# Minimum confined volume for a thermodynamically favoured void

**The result.** A melt of bulk modulus $K$ and surface energy $g$ is held in a rigid cell of volume $V$. Its stress-free volume falls short of $V$ by the fraction $d$. Under the premises P1–P5 below, opening one spherical void can lower the free energy if and only if

$$V>V_c=\frac{512\pi}{3}\,\frac{g^3}{K^3d^4}. \tag{1}$$

At $V=V_c$ the void that breaks even fills the fraction $d/2$ of the cell.

## Comments on the statement

**1. On "deficit": the reference volume.** Let $V_0$ be the volume that the melt in the cell would occupy at zero pressure. The deficit is measured against the cell volume:

$$d=\frac{V-V_0}{V},\qquad 0<d<1.$$

The missing volume $Vd$ can be made up by stretching the melt, by leaving part of the cell empty, or by both. If the empty volume is $v$, the melt occupies $V_m=V-v$. Two fractions describe the void:

$$x=\frac{v}{V},\qquad y=\frac{v}{Vd}=\frac{x}{d}.$$

Here $x$ is the share of the *cell* that is empty, and $y$ is the share of the *deficit* that the void takes up. The stretch left in the melt is

$$V_m-V_0=Vd-v=Vd\,(1-y). \tag{2}$$

Thus $y=0$ is the uniformly stretched melt, and $y=1$ is a stress-free melt around a void of volume $Vd$. The claim to be proved is that the threshold void has $y=1/2$.

**2. On "rigidly confined melt": the premises.** The result holds for the model defined by these five statements.

- **P1.** The cell has a fixed volume, exchanges no matter with its surroundings and is kept at a fixed temperature $T$.
- **P2.** The melt is a homogeneous fluid of fixed composition, subject to no external field. Its pressure $p$ is uniform, is negative under tension, and is linear in its volume:
$$p=-K\,\frac{V_m-V_0}{V},\qquad K>0. \tag{3}$$
- **P3.** A void is empty and exerts no pressure. Its surface is sharp and carries a free energy $g>0$ per unit area, independent of curvature and of $p$.
- **P4.** The melt covers the whole wall, and no void touches the wall. The cell is so shaped that a sphere of volume $Vd$ fits inside it.
- **P5.** The free energy is the sum of the bulk and interface terms. No entropy is assigned to the position or the shape of a void.

A void is called *favoured* if the cell has a lower free energy with it than without it.

**3. On "bulk modulus": the state in which it is taken.** The isothermal bulk modulus of a fluid is $-V_m\,\partial p/\partial V_m$. For the law (3) this equals $KV_m/V$, so $K$ is the modulus of the stretched, void-free melt, for which $V_m=V$. The modulus of the stress-free melt is $K_0=KV_0/V=K(1-d)$. In terms of $K_0$ the same threshold reads

$$V_c=\frac{512\pi}{3}\,\frac{g^3(1-d)^3}{K_0^3d^4}. \tag{4}$$

The two forms describe one and the same model. With $K$ defined by (3), no step below requires an expansion in $d$.

## Comments on the free energy

**4. On "energy": which potential is minimised.** At fixed temperature, total volume and amount of matter, the second law selects the state of lowest Helmholtz free energy $F$. The wall does not move, so the surroundings do no work when a void opens, and no term in the outside pressure appears. By P4 the interface between melt and wall is the same in every state. Its free energy is a constant and is dropped.

At fixed temperature the bulk free energy of the melt changes by $-p\,\mathrm{d}V_m$. Integrating (3) from the stress-free volume and using (2) gives

$$F_{\rm el}=\int_{V_0}^{V_m}K\,\frac{V'-V_0}{V}\,\mathrm{d}V'=\frac{K}{2}\,\frac{(V_m-V_0)^2}{V}=F_0\,(1-y)^2,$$

$$F_0=\tfrac12KVd^2. \tag{5}$$

The void-free melt is under the tension $Kd$ and stores the free energy $F_0$. Since $F_{\rm el}$ cannot be negative, $F_0$ is the most that a void can release to pay for its surface.

**5. On "one spherical void": a consequence of the premises.** The elastic term depends on the total empty volume $v$ and not on its shape or subdivision. At given $v$, the best arrangement is therefore the one of least area. A sphere of radius $r$ has $v=4\pi r^3/3$ and the area

$$A=4\pi r^2=(36\pi)^{1/3}v^{2/3}. \tag{6}$$

By the isoperimetric inequality no other shape of that volume has a smaller area. Now divide $v$ among several voids, with shares $s_i$ that add up to 1. Their total area is at least

$$(36\pi)^{1/3}v^{2/3}\sum_i s_i^{2/3}.$$

For $0<s_i<1$ we have $s_i^{2/3}>s_i$, so the sum exceeds 1 as soon as there are two voids. One sphere has the least area of all. If no single sphere is favoured, no collection of voids of any shape is favoured either.

**6. The term that confinement adds.** Subtract $F_0$ from the free energy of the cell with a void. With $y=v/(Vd)$ and (6),

$$\Delta F=F_0\left[(1-y)^2-1\right]+gA=-Kd\,v+\frac{K}{2}\,\frac{v^2}{V}+4\pi g r^2. \tag{7}$$

The first term is the work that the initial tension would do if it stayed constant. The second corrects for the fall of the tension as the void grows. The third is the cost of the surface.

At given $r$, the cell volume enters through the second term alone. For $V\to\infty$ that term vanishes and leaves $-\frac{4\pi}{3}Kd\,r^3+4\pi gr^2$. The derivative of this expression is $4\pi r\,(2g-Kd\,r)$, so it has a maximum at the radius $r_0$, of height $W_0$:

$$r_0=\frac{2g}{Kd},\qquad W_0=\frac{16\pi}{3}\,\frac{g^3}{K^2d^2}. \tag{8}$$

Beyond the maximum it falls without bound. At constant tension a large enough void is thus favoured for any $d>0$, and the existence of a minimum volume is due to the term $\frac{K}{2}\,\frac{v^2}{V}$.

**7. Four parameters reduce to one.** Divide (7) by $F_0$, and write the area as $(36\pi)^{1/3}(Vd\,y)^{2/3}$:

$$f(y)\equiv\frac{\Delta F}{F_0}=y^2-2y+\lambda\,y^{2/3}, \tag{9}$$

$$\lambda=\frac{2(36\pi)^{1/3}g}{K\,V^{1/3}d^{4/3}},\qquad \lambda^3=\frac{288\pi\,g^3}{K^3d^4\,V}. \tag{10}$$

The number $\lambda$ is the surface energy of a void that takes up the whole deficit, divided by the stored energy $F_0$. The former grows as $V^{2/3}$ and the latter as $V$, so enlarging the cell lowers $\lambda$. The sign of $\Delta F$ at a given $y$ depends on $K$, $g$, $d$ and $V$ through $\lambda$ alone.

## Comments on the threshold

**8. The step from the free energy to the inequality.** The question is whether $f(y)<0$ for some $y>0$. To answer it, take out the positive factor $y^{2/3}$:

$$f(y)=y^{2/3}\left[\lambda-H(y)\right],\qquad H(y)=2y^{1/3}-y^{4/3}. \tag{11}$$

A favoured void exists if and only if $\lambda$ lies below the largest value of $H$. The derivative

$$H'(y)=\tfrac23\,y^{-2/3}\,(1-2y)$$

is positive for $y<1/2$ and negative for $y>1/2$. The global maximum therefore lies at $y=1/2$, a void that fits in the cell by P4, and has the value

$$\lambda_c=H(\tfrac12)=\frac{3}{2\sqrt[3]{2}},\qquad \lambda_c^3=\frac{27}{16}. \tag{12}$$

Both sides of $\lambda<\lambda_c$ are positive, so the inequality may be cubed. With (10) it becomes

$$\frac{288\pi\,g^3}{K^3d^4\,V}<\frac{27}{16}\quad\Longleftrightarrow\quad V>\frac{16\cdot288\,\pi}{27}\,\frac{g^3}{K^3d^4}=\frac{512\pi}{3}\,\frac{g^3}{K^3d^4}.$$

This is (1). At $\lambda=\lambda_c$ the bracket in (11) vanishes at $y=1/2$ and is positive elsewhere. The void that breaks even has $x=yd=d/2$, which completes the proof. Comparing (10) with (12) also gives

$$\lambda^3=\frac{27}{16}\,\frac{V_c}{V}. \tag{13}$$

**9. On the fourth power of $d$.** The threshold void has the volume $V_cd/2$. Equating this to $4\pi r_c^3/3$ gives

$$r_c^3=\frac{3}{4\pi}\cdot\frac{256\pi}{3}\,\frac{g^3}{K^3d^3},\qquad r_c=\frac{4g}{Kd}=2r_0. \tag{14}$$

Read backwards, this accounts for the exponent in (1). The radius scales as surface energy over tension, so the void volume goes as $d^{-3}$. The cell must be $2/d$ times larger than the void, which supplies the fourth power.

At the threshold the whole curve can be factorised. Put $u=r/r_c$, so that $y=u^3/2$ and $\lambda_cy^{2/3}=\frac34u^2$. Then

$$f=\tfrac14u^6-u^3+\tfrac34u^2=\tfrac14\,u^2\,(u-1)^2\,(u^2+2u+3). \tag{15}$$

The last factor equals $(u+1)^2+2$ and is positive. There are two minima of equal depth, at $r=0$ and at $r=r_c$. As $V$ passes $V_c$, the state of lowest free energy jumps from no void to a void of finite radius.

**10. On "half": why the void leaves some tension behind.** At $y=1$ the elastic energy $F_0(1-y)^2$ has zero slope, while the surface energy has a positive slope. Shrinking the void from there saves surface energy in first order and costs elastic energy in second order. Complete relaxation is therefore not a minimum.

At the threshold, $y=1/2$ halves the tension from $Kd$ to $Kd/2$. The elastic energy falls to $F_0/4$, and the released $3F_0/4$ goes into the surface. As a check, (5) and (14) give

$$\tfrac34F_0=\tfrac38KV_cd^2=\frac{64\pi g^3}{K^2d^2}=4\pi g\,r_c^2.$$

Comparing the void-free melt with the fully relaxed one would give the condition $f(1)=\lambda-1<0$. By (13) this means $V>\frac{27}{16}V_c$. That condition is sufficient for a favoured void, but it misses all cells between $V_c$ and $\frac{27}{16}V_c$.

## Comments on what the threshold implies

**11. Force balance is a weaker condition.** For a sphere $\mathrm{d}A/\mathrm{d}v=2/r$. Differentiating (7) and using (2) and (3) gives

$$\frac{\mathrm{d}\,\Delta F}{\mathrm{d}v}=-Kd\,(1-y)+\frac{2g}{r}=p+\frac{2g}{r}.$$

The stationary points are the states that obey the Young–Laplace law, $-p=2g/r$. They need a melt under tension, so $y<1$, and their radius is

$$r=\frac{r_0}{1-y}. \tag{16}$$

In scaled form the derivative is

$$f'(y)=\tfrac23\,y^{-1/3}\left[\lambda-3y^{1/3}(1-y)\right].$$

It vanishes where $\lambda=3y^{1/3}(1-y)$. Cubing this and inserting (13) gives

$$y\,(1-y)^3=\frac{V_c}{16\,V}. \tag{17}$$

The left side is zero at $y=0$ and at $y=1$. Its derivative is $(1-y)^2(1-4y)$, so it has one maximum between them, of height $27/256$ at $y=1/4$. Equation (17) therefore has two roots in this interval if and only if

$$V>V_s=\frac{16}{27}\,V_c. \tag{18}$$

Call them $y_b<1/4$ and $y_m>1/4$. Eliminating $\lambda$ from $f''=2-\frac29\lambda y^{-4/3}$ and from (9) gives, at either root,

$$f''=\frac{2\,(4y-1)}{3y},\qquad f=y\,(1-2y). \tag{19}$$

Hence $y_b$ is a maximum, the barrier, and $y_m$ is a minimum, a mechanically stable void. The void-free state is a local minimum at every $V$, because $H(0)=0$ makes the bracket in (11) positive for small $y$.

Equation (19) gives a second route to (1). The stable void has $f<0$ if and only if $y_m>1/2$. The left side of (17) decreases for $1/4<y<1$ and equals $1/16$ at $y=1/2$, so $y_m>1/2$ is equivalent to $V>V_c$. There are three regimes:

| Cell volume | Lowest free energy | Void in stable force balance |
|---|---|---|
| $V<V_s$ | no void | none; $F$ rises steadily with $v$ |
| $V_s<V<V_c$ | no void | metastable, $1/4<y_m<1/2$ |
| $V>V_c$ | one void | favoured, $1/2<y_m<1$ |

**12. A favoured void still lies behind a barrier.** Any continuous path from the void-free melt to the stable void passes through the total empty volume $Vd\,y_b$. By comment 5, one sphere is the cheapest state of that empty volume. The least barrier is therefore $W=F_0\,y_b(1-2y_b)$.

Equations (1), (5) and (8) give $F_0=16\,W_0\,V/V_c$, and (17) turns this into $F_0=W_0/[y_b(1-y_b)^3]$. It follows that

$$W=W_0\,\frac{1-2y_b}{(1-y_b)^3}. \tag{20}$$

The derivative of the fraction with respect to $y_b$ is $(1-4y_b)/(1-y_b)^4$, which is positive for $y_b<1/4$. The fraction rises from 1 at $y_b=0$, the limit of an infinite cell, to $32/27$ at $y_b=1/4$, the limit $V\to V_s$. For all $V>V_s$, then,

$$W_0<W<\tfrac{32}{27}\,W_0.$$

At $V=V_c$ the smaller root of (17) is $y_b=$ 0.0804, and $W/W_0=$ 1.08. Crossing the threshold changes which minimum is the deeper one, while the barrier to opening the void stays within these bounds.

**13. The same result at fixed cell size.** For a spherical cell of diameter $D$, the volume is $V=\pi D^3/6$. Solving (1) for the diameter at given deficit, or for the deficit at given diameter, with $K$ and $g$ held fixed, yields

$$D_c=8\sqrt[3]{2}\,\frac{g}{K\,d^{4/3}},\qquad d_c=4\sqrt2\left(\frac{g}{KD}\right)^{3/4}. \tag{21}$$

A void is favoured for $D>D_c$, or equivalently for $d>d_c$. A smaller cell thus tolerates a larger deficit before the void-free melt ceases to be the state of lowest free energy. By (18), a metastable void exists down to the diameter $D_s=(16/27)^{1/3}D_c$.

## Numerical illustration

**14. A confined melt of nitrogen-doped GeSbTe.** Take a model of the molten volume of a phase-change memory cell: a sphere with a rigid wall, filled with a nitrogen-doped GeSbTe melt whose deficit is $d=$ 0.005. Assume a bulk modulus $K=$ 20 GPa, a surface energy $g=$ 0.3 J/m² and a temperature $T=$ 900 K. These three are round model parameters, so the results below belong to the model and are not properties of the material. The nitrogen content enters through $K$, $g$ and $d$; by P3 no nitrogen gas collects in the void.

Without a void the melt is under a tension $Kd=$ 100 MPa. Equation (1) gives

$V_c=$ 2.90 × 10⁶ nm³,

which is a sphere of diameter $D_c=$ 177 nm. If the assumed modulus were read as $K_0$, equation (4) would lower $V_c$ by 1.5 per cent.

The threshold void has the radius $r_c=$ 12 nm and fills 0.25 per cent of the cell. It reduces the tension to 50 MPa. Of the stored free energy $F_0=$ 4520 eV, the amount 3390 eV goes into the surface of the void, and the rest stays in the melt. Metastable voids exist down to $D_s=$ 149 nm.

Three cell sizes show the three regimes. In the table $y_m$ is the larger root of (17), its radius $r_m$ follows from (16), its free energy from (5) and (19), and the barrier from (20).

| $D$ (nm) | $V/V_c$ | Void | $y_m$ | $r_m$ (nm) | $\Delta F$ (eV) | $W$ (eV) |
|---|---|---|---|---|---|---|
| 50 | 0.0226 | none | – | – | – | – |
| 160 | 0.741 | metastable | 0.409 | 10.2 | 249 | 317 |
| 250 | 2.83 | favoured | 0.681 | 18.8 | −3150 | 289 |

Both barriers lie above $W_0=$ 282 eV, which is 3640 times the thermal energy $k_BT$, with $k_B$ the Boltzmann constant. In the largest cell the void-free melt is metastable, and the void is the state of lowest free energy. In the smallest cell every void raises the free energy. By (21), the deficit there would have to exceed $d_c=$ 0.0129, or 2.6 times the given value, before a void became favoured.

The minimum that belongs to the void sinks as the cell grows, and it reaches the free energy of the void-free melt at $D=D_c$, exactly at $y=1/2$. The curves show $f(y)$ from (9) for four diameters at the same $K$, $g$ and $d$, each in units of its own cell's $F_0$. At $D_s=$ 149 nm there is only a horizontal inflection at $y=1/4$; at 160 nm the minimum is metastable, and at 250 nm it lies below zero, though still behind a barrier.

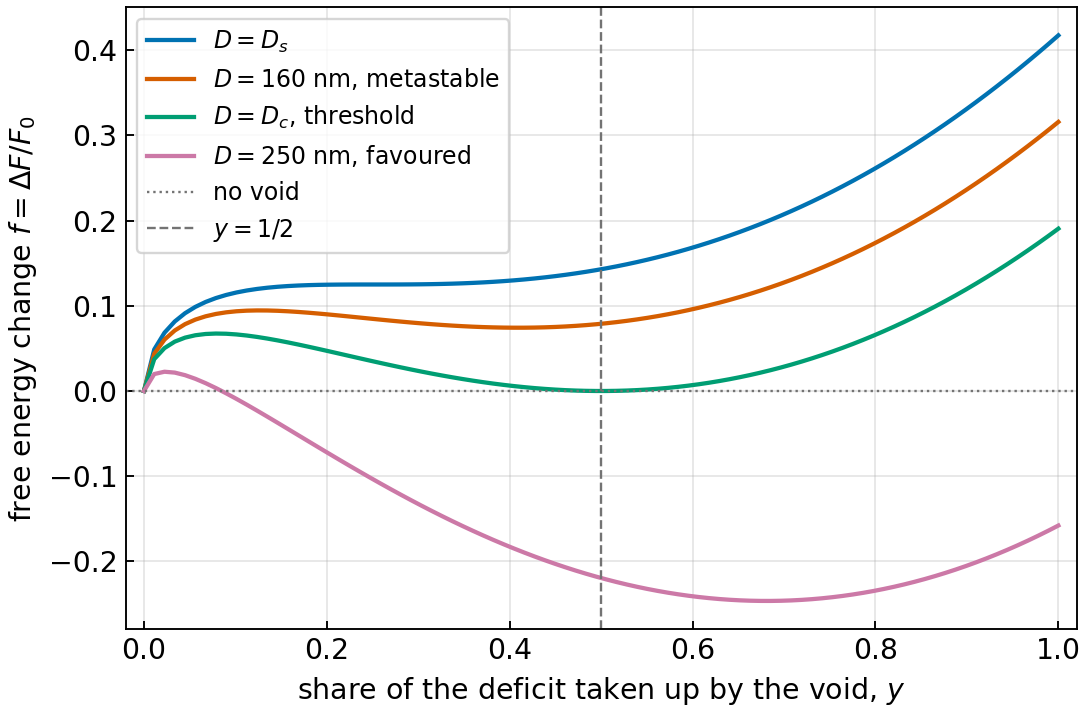

